# Tunnelling against avalanche in a heavily doped 4H-SiC junction

**Question.** An abrupt $p^+n$ junction is reverse biased until it breaks down. Avalanche controls it below a doping limit $N^*$, tunnelling above. How do $N^*$, the matching voltage $V^*$ and the breakdown voltage of one given junction respond when

1. the tunnelling field falls by 10 %,
2. the ionisation coefficient is halved at every field,
3. the $p$ side is doped no more heavily than the $n$ side,
4. the ionisation exponent rises by one,
5. the doping of the given junction is doubled?

Each change is made alone, starting from the same base case.

## Premises and conventions

- Full depletion, uniform donor density $N$, permittivity $\varepsilon$, elementary charge $q>0$. In the base case the $p^+$ side takes up no voltage.
- $E$ is the field magnitude, $E_m$ its peak at the junction, $x=0$.
- Electrons and holes ionise equally, at a rate per length set by the local field: $\alpha=\beta=AE^n$, with $n>1$.
- Tunnelling caps the peak field at $E_Z$, whatever the doping.
- $V$ and $BV$ denote the total potential drop across the junction. The applied reverse bias is smaller by the built-in potential.

## The limit

**Field.** Poisson's equation gives a triangle:

$$E(x)=E_m\left(1-\frac{x}{W}\right),\qquad W=\frac{\varepsilon E_m}{qN},\qquad V=\frac{E_mW}{2}=\frac{\varepsilon E_m^2}{2qN}.$$

**Avalanche condition.** Let an electron current density $J_0$ enter at $x=0$, let no holes enter at $x=W$, and let impact ionisation be the source of carriers in between. The total $J=J_n+J_p$ is constant in steady state, and $dJ_n/dx=\alpha J$. Integration gives $J-J_0=JI$, so

$$\frac{J}{J_0}=\frac{1}{1-I},\qquad I=\int_0^W\alpha\,dx.$$

The current diverges at $I=1$.

**Integral.** For the triangle,

$$I=\frac{AE_m^nW}{n+1}=\frac{\varepsilon AE_m^{n+1}}{(n+1)qN}.$$

$I$ grows with $E_m$, and $E_m$ grows with bias. Avalanche therefore comes first if $I$ reaches 1 before $E_m$ reaches $E_Z$, that is, if $I(E_Z)>1$:

$$\boxed{N<N^*=\frac{\varepsilon AE_Z^{n+1}}{(n+1)q}}$$

**Voltage.** At $N=N^*$ the width is $W^*=(n+1)/(AE_Z^n)$, and

$$V^*=\frac{E_ZW^*}{2}=\frac{n+1}{2AE_Z^{n-1}}.$$

The breakdown voltage has two branches:

$$BV=V^*\left(\frac{N}{N^*}\right)^{-(n-1)/(n+1)}\ (N\le N^*),\qquad BV=V^*\,\frac{N^*}{N}\ (N\ge N^*).$$

They meet at $N^*$, and both fall with $N$ because $n>1$. Hence $N<N^*$ is equivalent to $BV>V^*$.

**Two relations for the answers below.**

- $N^*V^*=\varepsilon E_Z^2/(2q)$. The ionisation law drops out of the product.
- $I(E_Z)=N^*/N$. Above the limit this is the ionisation integral left at the tunnelling cap.

## Base case

The model uses assumed parameters: relative permittivity 10, exponent $n=$ 7, $\alpha=$ 10⁴ cm⁻¹ at the reference field $E_0=$ 0.3 V/nm, and $E_Z=$ 0.5 V/nm. The numerical results are those of this model. With $\alpha_Z=\alpha(E_Z)$,

$$\alpha_Z=\alpha(E_0)\left(\frac{E_Z}{E_0}\right)^n,\qquad N^*=\frac{\varepsilon E_Z\alpha_Z}{(n+1)q},\qquad V^*=\frac{(n+1)E_Z}{2\alpha_Z}.$$

Results:

- $\alpha_Z=$ 3.57 × 10⁵ cm⁻¹
- $W^*=$ 224 nm
- $N^*=$ 1.23 × 10¹⁸ cm⁻³
- $V^*=$ 56.0 V

The given junction has $N=$ 10¹⁸ cm⁻³. This is below $N^*$, so avalanche controls it, at $BV=$ 65.5 V.

**Room for the tunnelling branch.** Band-to-band tunnelling at constant energy needs the valence band edge on the $p$ side to lie above the conduction band edge on the $n$ side. This requires $qV>E_g$. On the tunnelling branch the condition becomes

$$N<N_{\rm top}=\frac{\varepsilon E_Z^2}{2E_g},\qquad \frac{N_{\rm top}}{N^*}=\frac{qV^*}{E_g}.$$

With $E_g=$ 3.26 eV (compiled value, Deguchi 2016), $N_{\rm top}=$ 2.12 × 10¹⁹ cm⁻³. The tunnelling branch spans a factor of 17.2 in doping.

## Change 1: tunnelling field down by 10 %

**Reasoning.** At the lower cap, $\alpha$ is weaker. A longer depletion layer is needed to reach $I=1$, so $N^*$ falls. The width grows as $E_Z^{-n}$ while the field falls as $E_Z$, so their product, and with it $V^*$, rises.

**Calculation.** With $f=E_Z'/E_Z=$ 0.900,

$$\frac{N^{*\prime}}{N^*}=f^{\,n+1},\qquad \frac{V^{*\prime}}{V^*}=f^{-(n-1)}.$$

The factors are 0.430 and 1.88. The new limits are 5.31 × 10¹⁷ cm⁻³ and 105 V.

The linear estimate, $n+1$ times the relative change, would give a fall in $N^*$ of 80 %. The power law gives 57.0 %.

**Given junction.** Its doping now exceeds the limit, and tunnelling takes over. Its own voltage is $\varepsilon E_Z'^2/(2qN)=$ 56.0 V, lower than before. The threshold $V^*$ rises while this junction's $BV$ falls: $V^*$ marks a boundary between junctions, and $BV$ belongs to one of them.

The plot below shows the voltage at which avalanche alone would break the junction down, and the voltages at which the peak field reaches $E_Z=$ 0.5 V/nm and $E_Z'=$ 0.450 V/nm, against doping, with relative permittivity 10, $n=$ 7 and $\alpha(E_0)=$ 10⁴ cm⁻¹ held fixed. For each cap the lower of the avalanche and tunnelling lines is $BV$, and their crossing is the point $(N^*,V^*)$. Lowering the cap moves the crossing to lower doping and higher voltage, while at the doping of the given junction the tunnelling line drops below the avalanche line.

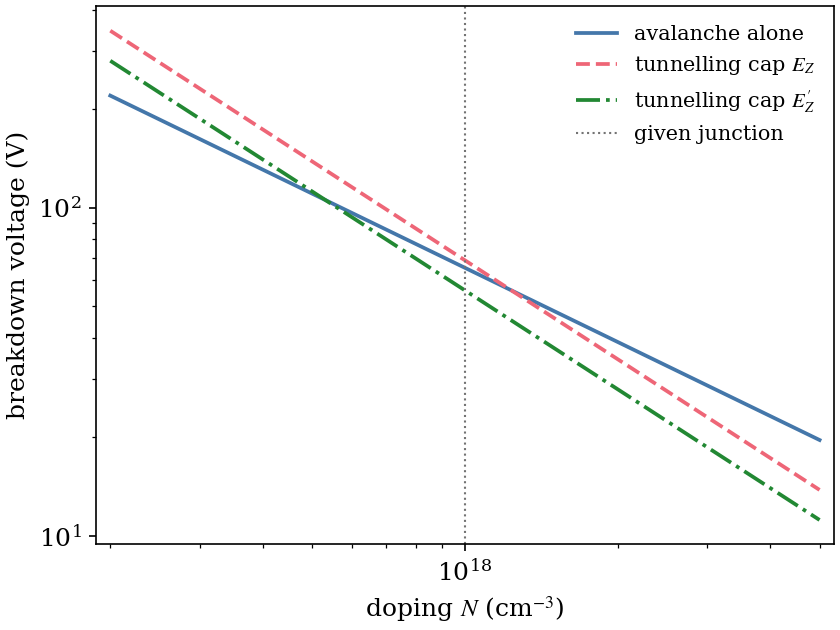

## Change 2: ionisation coefficient halved

**Reasoning.** The cap stays, but each length of depletion layer ionises half as much. The layer must be twice as long at the same peak field. Twice the width means half the doping and twice the voltage.

**Calculation.** $N^*\propto A$ and $V^*\propto1/A$ give 6.17 × 10¹⁷ cm⁻³ and 112 V. The product $N^*V^*$ is unchanged.

**Given junction.** Without a cap, $BV\propto A^{-2/(n+1)}$ at fixed doping, which would give 77.9 V. The peak field meets $E_Z$ first, and the junction stops at 69.1 V. Weaker ionisation still raises its breakdown voltage, but tunnelling cuts the gain.

## Change 3: equal doping on both sides

**Reasoning.** The field is now a triangle on each side of the junction. The peak field and the total width fix both $I$ and $V$, so both keep their values at the limit if the total width stays at $W^*$. Each side then holds half of $W^*$ and needs twice the doping to bring the field to zero. The doping limit doubles, and $V^*$ stays.

**Calculation.** For acceptor density $N_A$ and donor density $N_D$,

$$W=\frac{\varepsilon E_m}{q}\left(\frac1{N_A}+\frac1{N_D}\right)=\frac{\varepsilon E_m}{qN_{\rm eff}},\qquad \frac1{N_{\rm eff}}=\frac1{N_A}+\frac1{N_D}.$$

All earlier results hold with $N\to N_{\rm eff}$. For $N_A=N_D=N$, $N_{\rm eff}=N/2$, and the limit per side is $2N^*=$ 2.47 × 10¹⁸ cm⁻³ at $V^*=$ 56.0 V.

**Given junction.** With its donor density on both sides it stays avalanche-controlled. Its voltage rises by the factor $2^{(n-1)/(n+1)}$ to 110 V.

## Change 4: exponent up by one

**Reasoning.** The change is incomplete until one states where $\alpha$ is held fixed. Hold it at $E_0$. Two effects then compete:

- $\alpha_Z$ grows by the factor $E_Z/E_0$, because the cap lies above $E_0$. This raises $N^*$.
- A steeper law confines ionisation closer to the peak. The shape factor drops from $1/(n+1)$ to $1/(n+2)$. This lowers $N^*$.

The first effect wins if $E_Z/E_0>(n+2)/(n+1)$. Here the two sides are 1.67 and 1.12, so $N^*$ rises and $V^*$ falls.

**Calculation.**

$$\frac{N^{*\prime}}{N^*}=\frac{V^*}{V^{*\prime}}=\frac{E_Z}{E_0}\,\frac{n+1}{n+2}.$$

The factor is 1.48. The new limits are 1.83 × 10¹⁸ cm⁻³ and 37.8 V.

If $\alpha$ is held at $E_Z$ instead, the shape factor alone remains. $N^*$ is then multiplied by 0.889: the sign reverses.

**Given junction.** With $\alpha$ held at $E_0$, it stays avalanche-controlled, and its voltage falls to 60.4 V.

## Change 5: doping of the given junction doubled

**Reasoning.** $N^*$ and $V^*$ contain no actual doping, so they stay. The junction moves from 10¹⁸ to 2.00 × 10¹⁸ cm⁻³ and crosses $N^*$. Its voltage falls with exponent $-(n-1)/(n+1)$ up to the limit and with exponent $-1$ beyond it. The total factor must lie between $2^{-(n-1)/(n+1)}$ and $1/2$.

**Calculation.** On the tunnelling branch $BV=\varepsilon E_Z^2/(2qN)=$ 34.5 V. The ratio to the base value is 0.527, between the bounds 0.595 and 1/2. Continuing the avalanche branch past the limit would give 39.0 V, which is too high because it needs a peak field above $E_Z$.

At the cap, $I=N^*/N=$ 0.617. The avalanche has not diverged, but it multiplies a current entering at the junction by $1/(1-I)=$ 2.61.

## Summary

The last two columns refer to the given junction.

| Case | $N^*$ (cm⁻³) | $V^*$ (V) | $BV$ (V) | Control |
|---|---|---|---|---|
| Base | 1.23 × 10¹⁸ | 56.0 | 65.5 | avalanche |
| 1. Lower $E_Z$ | 5.31 × 10¹⁷ | 105 | 56.0 | tunnelling |
| 2. Half $\alpha$ | 6.17 × 10¹⁷ | 112 | 69.1 | tunnelling |
| 3. Equal doping (limit per side) | 2.47 × 10¹⁸ | 56.0 | 110 | avalanche |
| 4. Exponent $n+1$, $\alpha(E_0)$ fixed | 1.83 × 10¹⁸ | 37.8 | 60.4 | avalanche |
| 5. Doubled doping | 1.23 × 10¹⁸ | 56.0 | 34.5 | tunnelling |